# Sense margin of multi-row magnetic logic-in-memory

## Problem 1: The ladder of currents

**Lecturer:** Connect $N$ magnetic tunnel junctions in parallel, one per activated row, and hold the same fixed voltage $V$ across each. A stored 1 is the parallel state with mean conductance $G_P$. A stored 0 is the antiparallel state with mean conductance $G_A$. Define the TMR ratio from these means:

$$T=\frac{G_P-G_A}{G_A}>0 .$$

Find the mean total current when $k$ of the $N$ junctions store a 1, and the step between neighbouring values of $k$.

### Solution

**Student:** The voltage is fixed, so the currents add. From the definition, $G_P=(1+T)G_A$. With $k$ ones and $N-k$ zeros,

$$\mu_k=VG_A\,[k(1+T)+(N-k)]=VG_A\,(N+kT).$$

The step is $\mu_{k+1}-\mu_k=VG_A T$. But then why should more rows be harder to read? The step contains no $N$.

**Lecturer:** The step alone can't answer that. A readout compares one current with a threshold, so the step has to be measured against the scatter of the current at each level. Each added junction brings its own scatter and leaves the step as it was.

## Problem 2: The width of a level

**Lecturer:** Now let the conductances vary from junction to junction. In either state the standard deviation is a fraction $s$ of that state's mean: $sG_P$ for a 1 and $sG_A$ for a 0. Different junctions vary independently. Find the standard deviation $\sigma_k$ of the total current at level $k$.

### Solution

**Student:** Every conductance has relative spread $s$. Why isn't the answer simply $s\mu_k$?

**Lecturer:** Test that on two junctions. Let their conductances deviate from the means by $\delta_1$ and $\delta_2$. Then

$$\langle(\delta_1+\delta_2)^2\rangle=\langle\delta_1^2\rangle+\langle\delta_2^2\rangle+2\langle\delta_1\delta_2\rangle .$$

Your proposal adds the standard deviations, which requires $\langle\delta_1\delta_2\rangle$ to equal their product. That is full correlation. Independence makes the cross term zero, so the variances add.

**Student:** Then $k$ junctions contribute $s^2(1+T)^2G_A^2$ each, and $N-k$ contribute $s^2G_A^2$ each:

$$\sigma_k=VG_A\,s\,\sqrt{k(1+T)^2+N-k}.$$

I still object to the independence. The two states of one junction share one barrier. If its parallel conductance is high, its antiparallel conductance may be high too.

**Lecturer:** That correlation may have any value here. In a given input pattern each junction is in one state, so the variance of that pattern's current contains cross terms between different junctions only. Those are the ones we set to zero.

**Student:** And the two levels next to the top?

**Lecturer:** Put $k=N$ and $k=N-1$:

$$\sigma_N=VG_A\,s(1+T)\sqrt N,\qquad \sigma_{N-1}=VG_A\,s\sqrt{(N-1)(1+T)^2+1}.$$

The top level is the wider one, because replacing a 0 by a 1 replaces a variance term 1 by $(1+T)^2>1$.

## Problem 3: A threshold with equal margins

**Lecturer:** An $N$-input AND must return 1 at level $N$ and 0 at every lower level. It compares the current with a fixed threshold $\theta$ between $\mu_{N-1}$ and $\mu_N$. Choose $\theta$ so that it lies the same number $z$ of standard deviations from both means, each distance measured in that level's own standard deviation. Find $z$ and $\theta$.

### Solution

**Student:** I'd put $\theta$ halfway.

**Lecturer:** Halfway gives equal distances in amperes. The widths differ, so the distances in standard deviations differ as well. Write the condition that was asked for:

$$\mu_N-\theta=z\sigma_N,\qquad \theta-\mu_{N-1}=z\sigma_{N-1}.$$

**Student:** Adding the two removes $\theta$:

$$\mu_N-\mu_{N-1}=z(\sigma_N+\sigma_{N-1}).$$

The left side is $VG_AT$ from Problem 1. The factor $VG_A$ cancels, and

$$\boxed{z=\frac{T}{s\left[(1+T)\sqrt N+\sqrt{(N-1)(1+T)^2+1}\right]}}$$

But you just taught me that independent variances add. Why is the denominator a plain sum and not $\sqrt{\sigma_N^2+\sigma_{N-1}^2}$?

**Lecturer:** The root of summed squares is the standard deviation of a difference between two independently drawn currents. It would belong to a circuit that compares one group of junctions with another. Here one current meets a fixed threshold, and the step is divided into two distances, $z\sigma_N$ above and $z\sigma_{N-1}$ below. Distances along a line add plainly.

**Student:** And the threshold follows from either condition:

$$\theta=\mu_{N-1}+z\sigma_{N-1}=\frac{\sigma_{N-1}\mu_N+\sigma_N\mu_{N-1}}{\sigma_N+\sigma_{N-1}}.$$

**Lecturer:** Check the case $N=1$, the reading of a single bit. The second root becomes 1, so $z=T/[s(2+T)]$. Directly, the step is $T$ and the two widths are $s(1+T)$ and $s$ in units of $VG_A$. Their sum is $s(2+T)$, which agrees.

## Problem 4: From margin to error

**Lecturer:** Add one premise: the conductance of a junction in a given state is Gaussian. Take $N\ge2$. Find the error probability at the two top levels, show that no other threshold makes the larger of these two errors smaller, and show that no lower level has a larger error.

### Solution

**Student:** A sum of independent Gaussian variables is Gaussian. So the current at level $N$ is $\mu_N+\sigma_NX$, with $X$ a standard normal variable. It is misread when it falls below $\theta$, which means $X<-z$. At level $N-1$ the error is $X>z$. By symmetry both have the probability

$$Q(z)=\frac1{\sqrt{2\pi}}\int_z^\infty e^{-x^2/2}\,dx=\frac12\operatorname{erfc}\!\left(\frac z{\sqrt2}\right).$$

**Lecturer:** Now move the threshold.

**Student:** If $\theta$ rises, more currents of level $N$ fall below it, so that error exceeds $Q(z)$. If $\theta$ drops, more currents of level $N-1$ lie above it, and that error exceeds $Q(z)$. Either way the larger error grows, so the equalised threshold minimises it.

What about the lower levels, though?

**Lecturer:** For $k<N-1$ the margin is $(\theta-\mu_k)/\sigma_k$. Its numerator is larger than at $k=N-1$, because $\mu_k$ is lower. Its denominator is smaller, because $\sigma_k$ grows with $k$. The margin therefore exceeds $z$, and the error of each such pattern is below $Q(z)$. Thus $Q(z)$ is the largest error probability of any single input pattern.

**Student:** If I read the same group of junctions many times, does a fraction $Q(z)$ of the readings fail?

**Lecturer:** Not in this model. The conductances differ between junctions but don't change in time, so a given group with a given pattern gives the same answer at each reading. $Q(z)$ is the probability that a randomly drawn group misreads a given pattern of level $N$ or $N-1$ at the common threshold.

## Problem 5: Can a larger TMR ratio rescue the margin?

**Lecturer:** Keep $s$ and $N$ fixed and let $T$ grow. Find how $z$ changes and what value it approaches.

### Solution

**Student:** The step is proportional to $T$. Surely I can make $z$ as large as I like?

**Lecturer:** Divide numerator and denominator by $T$:

$$z=\frac1{s\left[\left(1+\frac1T\right)\sqrt N+\sqrt{(N-1)\left(1+\frac1T\right)^2+\frac1{T^2}}\right]}.$$

**Student:** Each term in the bracket falls as $T$ grows, so $z$ does rise. But the bracket doesn't go to zero. It tends to $\sqrt N+\sqrt{N-1}$, and

$$z_\infty=\frac1{s\left(\sqrt N+\sqrt{N-1}\right)}=\frac{\sqrt N-\sqrt{N-1}}{s}.$$

**Lecturer:** The second form follows from $(\sqrt N+\sqrt{N-1})(\sqrt N-\sqrt{N-1})=1$. The ceiling exists because the scatter of a parallel junction is $s(1+T)$ in units of $G_A$. It grows along with the step.

**Student:** So the ceiling depends on $s$ and the number of rows. And for fixed $T$ and $s$, both roots in the original denominator grow with $N$, so each added row lowers $z$. That answers my question from Problem 1.

Compared with a single bit, groups of 2, 4 and 8 rows have a smaller margin at every TMR ratio. The plot shows this as the product $sz$ against $T$, which is the same for any spread $s$. Each curve rises with $T$ and flattens towards its own ceiling $\sqrt N-\sqrt{N-1}$, which is lower for more rows.

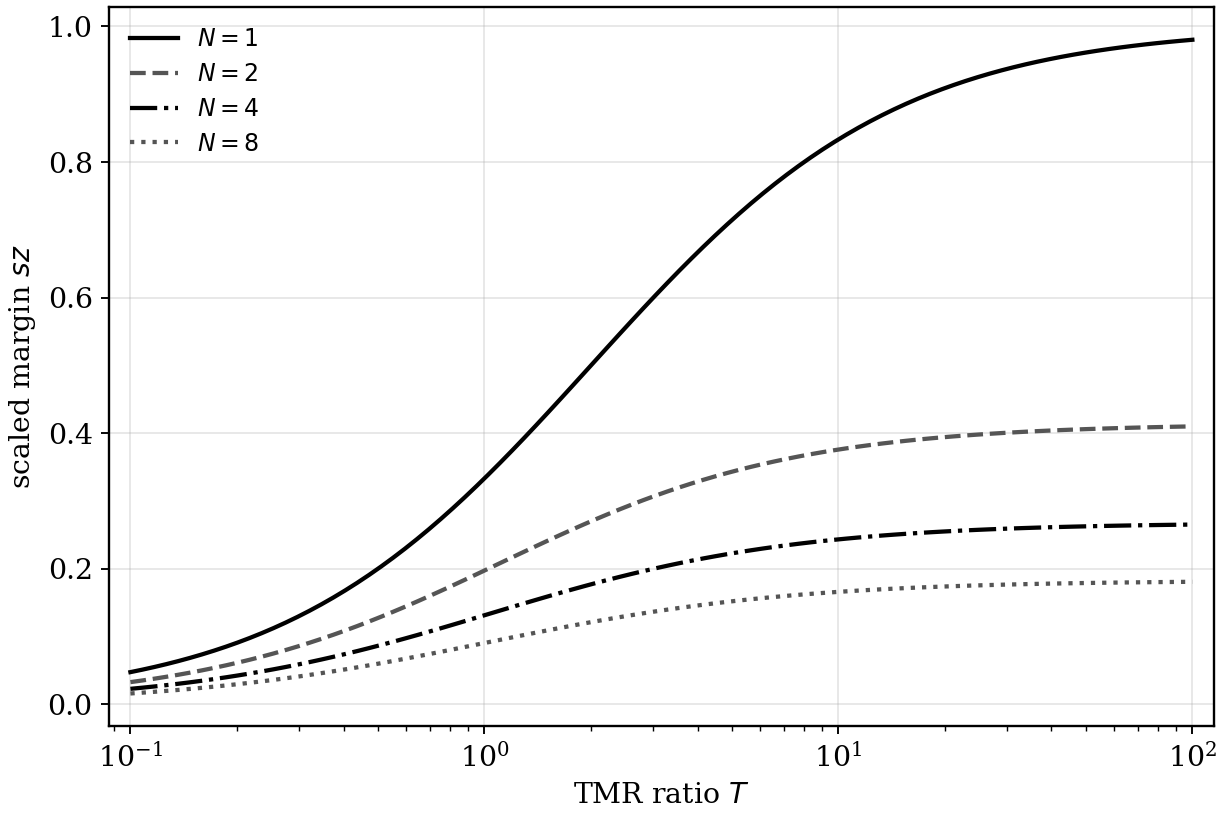

## Problem 6: A two-row AND

**Lecturer:** Apply the chain to a model readout with $N=2$, $T=1$ and $s=0.05$. For the currents, assume a mean antiparallel conductance $G_A$ of 10⁻⁴ A/V and a read voltage of 0.05 V. Find the levels, the threshold, the margin and the error probability. Then compare with a halfway threshold.

### Solution

**Student:** Here $VG_A=5$ µA. Problems 1 and 2 give the levels:

| Inputs | $k$ | Mean current (µA) | Standard deviation (µA) |
|---|---|---|---|
| 00 | 0 | 10 | 0.354 |
| 01 or 10 | 1 | 15 | 0.559 |
| 11 | 2 | 20 | 0.707 |

With $1+T=2$, the two roots are $2\sqrt2$ and $\sqrt5$, so

$$z=\frac{1}{s\,(2\sqrt2+\sqrt5)}=3.949.$$

The threshold is $\theta=17.21$ µA, and the error probability is

$$Q(z)=3.92 × 10⁻⁵.$$

This holds for input 11 and for each of the inputs 01 and 10. What remains is 00.

**Lecturer:** Its margin is $(\theta-\mu_0)/\sigma_0=20.4$ standard deviations, with error probability 1.11 × 10⁻⁹². If the four inputs are equally frequent, the mean error is one quarter of the sum over the four patterns, which is 2.94 × 10⁻⁵.

**Student:** Let me defend my halfway threshold once more. It would sit at 17.50 µA, and it is easier to remember.

**Lecturer:** Compute its two errors.

**Student:** For input 11 the margin shrinks to 3.54 standard deviations and the error probability rises to 2.03 × 10⁻⁴. For 01 or 10 the margin grows to 4.47, and the error probability falls to 3.87 × 10⁻⁶. The mean over four equally frequent inputs becomes 5.28 × 10⁻⁵. So halfway loses in the largest error and in the mean.

**Lecturer:** Now choose an improvement: double $T$ or halve $s$.

**Student:** Since $z$ is proportional to $1/s$, halving $s$ doubles the margin to 7.90. Doubling $T$ to 2 gives

$$z=\frac{2}{s\,(3\sqrt2+\sqrt{10})}=5.40.$$

Even an unlimited $T$ stops at $z_\infty=(\sqrt2-1)/s=8.28$.

**Lecturer:** So at this starting point, halving the spread gains more than doubling the TMR ratio. For the original two-row AND the result is $z=3.949$ and an equalised error probability of 3.92 × 10⁻⁵, under the premises of fixed voltage, a fixed threshold and independent Gaussian conductances. The assumed conductance and voltage set the currents in the table, but they cancel from both of these numbers.